Finite-reservoir decay of the Green-Kubo integral: limits and scaling

1. The closed cell

Two solid blocks of thicknesses L₁ and L₂ are bonded over an area A and exchange no energy with the outside. Their heat capacities, C₁ = c₁AL₁ and C₂ = c₂AL₂, are constant and large compared with Boltzmann's constant kB. The interface stores no energy and has a conductance G per unit area, the inverse of the thermal boundary resistance. The motion is classical, and the cell is in equilibrium at temperature T. Except in the diffusive model of section 5, each block is internally equilibrated: it has one temperature, set by its energy.

Let x be the excess energy of block 1, so that block 2 holds −x and P = dx/dt is the power entering block 1. With brackets for the equilibrium average, the running Green-Kubo estimate of G is

Ĝ(t) = [1/(A kB T²)] ∫₀ᵗ ⟨P(0)P(t′)⟩ dt′.   (1)

The energy x sets up a temperature difference

T₁ − T₂ = x/C₁ + x/C₂ = x/Cᵣ, with Cᵣ = C₁C₂/(C₁ + C₂).   (2)

To second order in x, it lowers the total entropy by x²/(2T²Cᵣ). Einstein's fluctuation formula then gives a Gaussian distribution with

⟨x²⟩ = kB T² Cᵣ.   (3)

2. Why the integral decays

Define the energy correlation φ(t) = ⟨x(0)x(t)⟩. Stationarity gives ⟨P(0)P(t)⟩ = −φ″(t), where primes on functions denote derivatives. Since φ is even and P has finite variance, φ′(0) = 0. Equations (1) and (3) become

Ĝ(t) = −(Cᵣ/A) φ′(t)/φ(0).   (4)

Because |φ(t)| ≤ φ(0), the slope φ′ cannot approach a nonzero constant. If the infinite-time integral converges, it is therefore zero.

Now let microscopic correlations fade in a time τ₀ much shorter than the relaxation time of x. By Onsager's regression hypothesis, a fluctuation then decays on average by the macroscopic law dx/dt = −GA(T₁ − T₂) = −GAx/Cᵣ. Hence φ(t) = φ(0) exp(−t/τ), and for t ≫ τ₀

Ĝ(t) = G exp(−t/τ), with τ = C₁C₂/[GA(C₁ + C₂)].   (5)

Differentiating (5) shows that the power correlation has a negative tail, −(A kB T² G/τ) exp(−t/τ). Its area cancels that of the short-time part: energy that has crossed the interface creates a temperature difference that drives it back.

3. Dimensions and the capacity ratio

The capacity per area Cᵣ/A, in J/(m² K), divided by G, in W/(m² K), is the time τ:

1/τ = G [1/(c₁L₁) + 1/(c₂L₂)].

At fixed G, c₁ and c₂, neither area nor temperature enters. Widening the cell leaves the decay unchanged, while doubling both thicknesses doubles τ. The ratio g = Ĝ/G depends on two dimensionless groups, t/τ and ε = τ₀/τ.

In (5), g ≈ 1 − t/τ for t ≪ τ. The estimate has fallen to half of G at t = τ ln 2.

The capacity ratio r = C₁/C₂ acts through τ:

r ≪ 1: τ = [C₁/(GA)] (1 − r + …),
r ≫ 1: τ = [C₂/(GA)] (1 − 1/r + …).

The smaller capacity controls the decay, with the crossover at r = 1. Enlarging one of two equal capacities without limit doubles τ and does not remove the decay.

4. Finite microscopic memory

To obtain corrections in ε, assume that the power follows the temperature difference with a single lag τ₀:

τ₀ dP/dt + P = −x/τ + f(t).

Here f is white noise, uncorrelated with earlier values of x. Multiplying by x(0) and averaging gives, for t > 0,

τ₀φ″ + φ′ + φ/τ = 0.   (6)

By (4), g = −τφ′/φ(0) obeys the same equation, with g(0) = 0 and g′(0) = 1/τ₀. For ε < 1/4 the solution is

g(t) = [exp(−λ₋t) − exp(−λ₊t)]/s,   (7)

where s = √(1 − 4ε) and λ± = (1 ± s)/(2τ₀). Setting g′ = 0 gives the time and height of the peak:

t* = (τ₀/s) ln[(1 + s)/(1 − s)],
g* = [2/(1 + s)] exp(−λ₋t*).   (8)

Small ε. Expanding s gives 1/s = 1 + 2ε + … and λ₋ = (1 + ε + …)/τ. After the fast term has died out,

g ≈ (1 + 2ε) exp[−(1 + ε)t/τ],

which is (5) with its leading corrections. In (8), t* ≈ τ₀ ln(1/ε) and 2/(1 + s) ≈ 1 + ε, so

g* ≈ 1 − ε [ln(1/ε) − 1].   (9)

Reading G from the peak thus underestimates it. The order of limits matters. Taking τ → ∞ first turns (7) into 1 − exp(−t/τ₀), which levels off at 1. Taking t → ∞ first gives zero for any finite cell.

Crossover. At ε = 1/4 the two rates merge, and g = (t/τ₀) exp[−t/(2τ₀)]. The peak lies at t* = 2τ₀ and has height 2/e = 0.736.

Large ε. For ε > 1/4, put w = √(4ε − 1). Then

g = (2/w) exp[−t/(2τ₀)] sin[wt/(2τ₀)],

and the estimate oscillates about zero. Its first peak has tan[wt*/(2τ₀)] = w, so

g* = (1/√ε) exp[−(arctan w)/w] ≈ (1/√ε) [1 − π/(4√ε)],

where the last form holds for ε ≫ 1.

Recovering G. Define the integrated relaxation time τᵢ = ∫₀^∞ φ(t) dt/φ(0). Integrating (6) over all positive times, with φ′(0) = 0, gives τᵢ = τ for every ε. Within this model,

G = Cᵣ/(Aτᵢ),   (10)

whether or not Ĝ has a plateau.

5. Finite conduction inside the blocks

Now set τ₀ = 0 and replace internal equilibration by Fourier's law, with conductivities κ₁ and κ₂ and insulated outer faces. A fluctuation x₀ starts, on average, with a uniform temperature in each block, because that profile maximises the entropy at given x₀.

Let Θ(z) be the temperature excess integrated over all time, with z measured from the outer face of block 1. Integrating the heat equation over time gives −κ₁Θ″ = x₀/(AL₁), with Θ′(0) = 0. Therefore

Θ(z) − Θ(L₁) = x₀(L₁² − z²)/(2κ₁AL₁),

whose mean over the block is x₀L₁/(3κ₁A). Block 2 contributes a corresponding drop. The whole energy x₀ crosses the interface, so the time-integrated jump there is x₀/(GA).

By (2), applied to the mean temperatures, these three drops add up to ∫₀^∞ x dt/Cᵣ = x₀τᵢ/Cᵣ. Thus

τᵢ = τ(1 + B), with B = (G/3)(L₁/κ₁ + L₂/κ₂).   (11)

The Biot number B is a further dimensionless group, and the right side of (10) now returns G/(1 + B).

For B ≪ 1 this is G(1 − B + …), and τᵢ grows linearly when both thicknesses are scaled together. For B ≫ 1 it is (G/B)(1 − 1/B + …). The leading term G/B is independent of G, and τᵢ grows as the square of thickness. The crossover is at B = 1.

6. Silicon and germanium blocks

Take block 1 as silicon and block 2 as germanium, each of thickness L = 10 nm, at 300 K. The following are assumed model parameters, so the results belong to the model:

• area A = 100 nm²;
• atomic densities n₁ = 5 × 10²² cm⁻³ and n₂ = 4.4 × 10²² cm⁻³;
• conductance G = 300 MW/(m² K);
• memory time τ₀ = 0.5 ps.

Assume also the classical harmonic heat capacity c = 3nkB. Then c₁ = 2.07 J/(cm³ K), c₂ = 1.82 J/(cm³ K) and r = 1.14. By (2) and (3), the root-mean-square temperature difference is 1.13 K.

Equation (5) gives τ = 32.3 ps, so ε = 0.0155. An unlimited germanium block would raise τ to 69.0 ps. If periodic boundaries add a second identical interface, with P and A summed over both, τ is instead halved to 16.2 ps.

The estimate peaks at 2.14 ps with g* = 0.950, compared with 0.951 from (9). Cutting off the integral at 20 ps gives g = 0.551 from (7) and 0.539 from (5). At 100 ps the values are 0.0445 and 0.0453.

The estimate rises, peaks short of G and decays to zero without a plateau, as the plot of g against the cutoff time shows for L = 10 nm, τ₀ = 0.5 ps and τ = 32.3 ps. At short times the full result (7) follows the τ → ∞ limit, 1 − exp(−t/τ₀), which levels off at 1. Beyond the peak it stays close to the simple exponential (5).

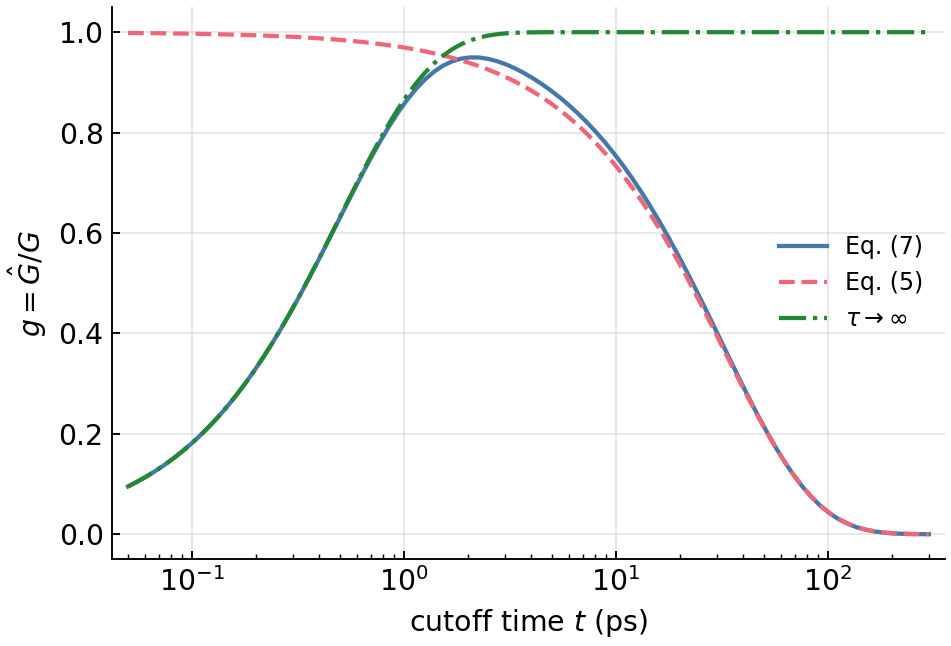

For the diffusive model, assume Fourier's law at these thicknesses with the compiled bulk conductivities (Ioffe Institute), κ₁ = 130 W/(m K) and κ₂ = 58 W/(m K). Then B = 0.0249. Lowering both conductivities by an assumed factor of 10 gives B = 0.249.

With equal thicknesses, ε scales as 1/L and B as L. In the table, g* belongs to the model of section 4 and B to that of section 5, with the bulk conductivities.

L (nm) | τ (ps) | ε | g* | B
10 | 32.3 | 0.0155 | 0.950 | 0.0249
100 | 323 | 0.00155 | 0.992 | 0.249
1000 | 3230 | 1.55 × 10⁻⁴ | 0.999 | 2.49

The memory crossover ε = 1/4 lies at L = 0.619 nm and the diffusive crossover B = 1 at L = 401 nm. The 10 nm cell lies between them, with ε and B both small. Even so, in the model of section 4 its peak falls short of G by 5.0 %, and reducing that shortfall to 1 % takes blocks 82 nm thick.